# Level depth from the low-injection lifetime in n-type germanium

## Statement

Take a nondegenerate n-type semiconductor with fully ionised donors of density $N_D$, $p_0\ll n_0=N_D$, and recombination through one level with two charge states. With the change in trapped charge neglected and $kp_0\ll N_D+n_1+kp_1$, the low-injection lifetime is

$$\tau=\tau_{p0}\left[1+\frac{n_1}{N_D}+k\,\frac{p_1}{N_D}\right],\qquad k=\frac{\tau_{n0}}{\tau_{p0}}.$$

Here $\tau_{n0}=1/(N_t\sigma_n v_n)$ and $\tau_{p0}=1/(N_t\sigma_p v_p)$, with level density $N_t$, capture cross sections $\sigma$ and thermal velocities $v$. The densities $n_1$ and $p_1$ are the carrier densities when the Fermi level lies at the defect level.

Let $\beta=1/k_BT$ and $\sigma_{n,p}=\sigma_{\infty}^{n,p}e^{-\beta E_b^{n,p}}$. On the rising branch, $\ln(\tau/T)$ against $\beta$ has slope

- $-(E_t-E_v)+E_b^{n}$ where the $p_1$ term dominates,
- $-(E_c-E_t)+E_b^{p}$ where the $n_1$ term dominates.

The depths are ionisation enthalpies. The ionisation entropy enters the intercept alone. Both slopes require $n_0+p_0$ to stay constant over the fitted range.

## Model of germanium with a nickel level

One nickel level is assumed to carry the recombination, with assumed depth $E\equiv E_t-E_v=$ 0.22 eV, zero ionisation entropy and an assumed, separately known barrier $E_b\equiv E_b^n=$ 0.02 eV; $\sigma_p$ is assumed constant. The doping is $N_D=$ 10¹⁵ cm⁻³, and $N_t\ll N_D$.

At 300 K the assumed lifetimes are $\tau_{p0}=$ 10⁻⁶ s and $\tau_{n0}=$ 10⁻⁴ s, and the assumed band densities of states are $N_c=$ 10¹⁹ cm⁻³ and $N_v=$ 5 × 10¹⁸ cm⁻³. The gap, 0.66 eV (300 K, listed by Wing 2021), is assumed independent of temperature.

The full rate expression derived below gives these model readings:

| $T$ (K) | $\tau$ (s) | $n_0$ (cm⁻³) | $p_0$ (cm⁻³) |
|---|---|---|---|
| 280 | 5.51 × 10⁻⁵ | 1.00 × 10¹⁵ | 5.37 × 10¹⁰ |
| 320 | 1.75 × 10⁻⁴ | 1.00 × 10¹⁵ | 2.44 × 10¹² |
| 400 | 5.29 × 10⁻⁴ | 1.41 × 10¹⁵ | 4.07 × 10¹⁴ |

## Wrong attempt

**This attempt is wrong.** The lifetime rises from 280 K to 400 K, so the whole interval is treated as the rising branch:

1. The $p_1$ term dominates, so $\tau(n_0+p_0)=\tau_{n0}p_1$.
2. The donors are ionised, so $n_0+p_0=N_D$ throughout.
3. Hence $\tau/T\propto e^{-\beta(E-E_b)}$, and the end readings give

$$A_{ij}=\frac{\ln[(\tau_j/T_j)/(\tau_i/T_i)]}{\beta_i-\beta_j},\qquad A_{13}=E-E_b.$$

The result is $A_{13}=$ 0.153 eV and a depth of 0.173 eV.

## Symptom

A single exponential gives the same $A_{ij}$ on every subinterval. The readings give $A_{12}=$ 0.197 eV on the cooler part and $A_{23}=$ 0.122 eV on the hotter part. The plot bends.

## Faulty line

Line 2 is false. Ionised donors fix $n_0-p_0=N_D$, not $n_0+p_0$. With $n_0p_0=n_i^2$,

$$n_0=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_i^2},\qquad n_0+p_0=\sqrt{N_D^2+4n_i^2}.$$

The sum exceeds $N_D$ by 0.488 % at 320 K and by 81.4 % at 400 K.

## Mended derivation

The Shockley–Read–Hall rate in steady state is

$$U=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}.$$

Insert $n=n_0+\Delta$ and $p=p_0+\Delta$; equal excess densities follow from neglecting the change in trapped charge. The numerator is $(n_0+p_0)\Delta+\Delta^2$, so $\tau=\Delta/U$ tends for $\Delta\to0$ to

$$\tau=\frac{\tau_{p0}(n_0+n_1)+\tau_{n0}(p_0+p_1)}{n_0+p_0}.$$

For $p_0\ll n_0=N_D$ and $kp_0\ll N_D+n_1+kp_1$ this is the opening formula.

Next, $p_1=N_v e^{S/k_B}e^{-\beta E}$, where $S$ is the ionisation entropy including degeneracy. For parabolic bands with constant masses, $N_v\propto T^{3/2}$ and $v_n\propto T^{1/2}$. Therefore

$$\frac{\tau_{n0}p_1}{T}\propto e^{S/k_B}e^{-\beta(E-E_b)}.$$

With constant $S$, the entropy shifts the intercept. Exchanging electrons and holes gives the $n_1$ slope.

In the model, $\tau_{n0}p_1$ supplies more than nine tenths of the numerator of $\tau$ at all three temperatures. Keeping this term gives

$$E-E_b=A_{ij}+\frac{1}{\beta_i-\beta_j}\ln\frac{(n_0+p_0)_j}{(n_0+p_0)_i}.$$

The last term is what line 2 discarded. It is positive when the carrier sum grows on heating, so the wrong depth is too small.

## Size of the error

| Evaluation | Depth $E_t-E_v$ (eV) |
|---|---|
| wrong fit, 280 to 400 K | 0.173 |
| extrinsic range, 280 to 320 K | 0.217 |
| 280 to 400 K with the carrier term | 0.221 |
| model input | 0.22 |

The wrong fit understates the model depth by 0.0469 eV, or 21.3 %. The discarded carrier term is 0.0479 eV. Ending the fit at 320 K reduces the error to 0.00328 eV.

How hot may the upper end of the fit be before the carrier term matters? The plot shows the depth from two readings against the upper temperature $T_j$, with the lower one held at 280 K, $N_D=$ 10¹⁵ cm⁻³ and the other model parameters unchanged. Without the carrier term the depth stays near the model input only while the upper end is cool, and then falls increasingly below it; with the term it remains close to the input over the whole range.

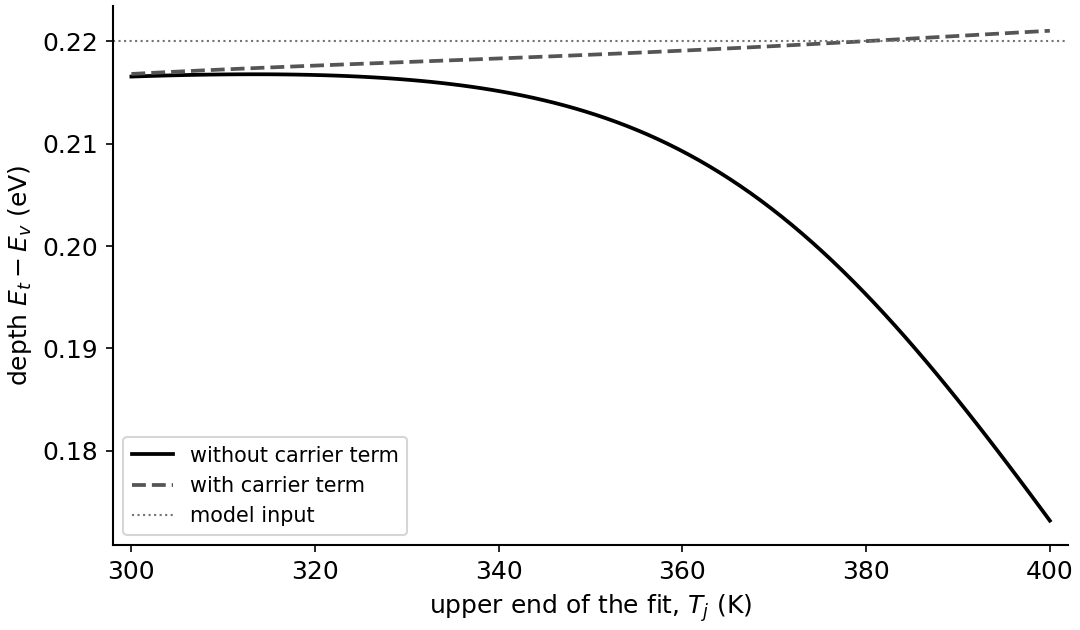

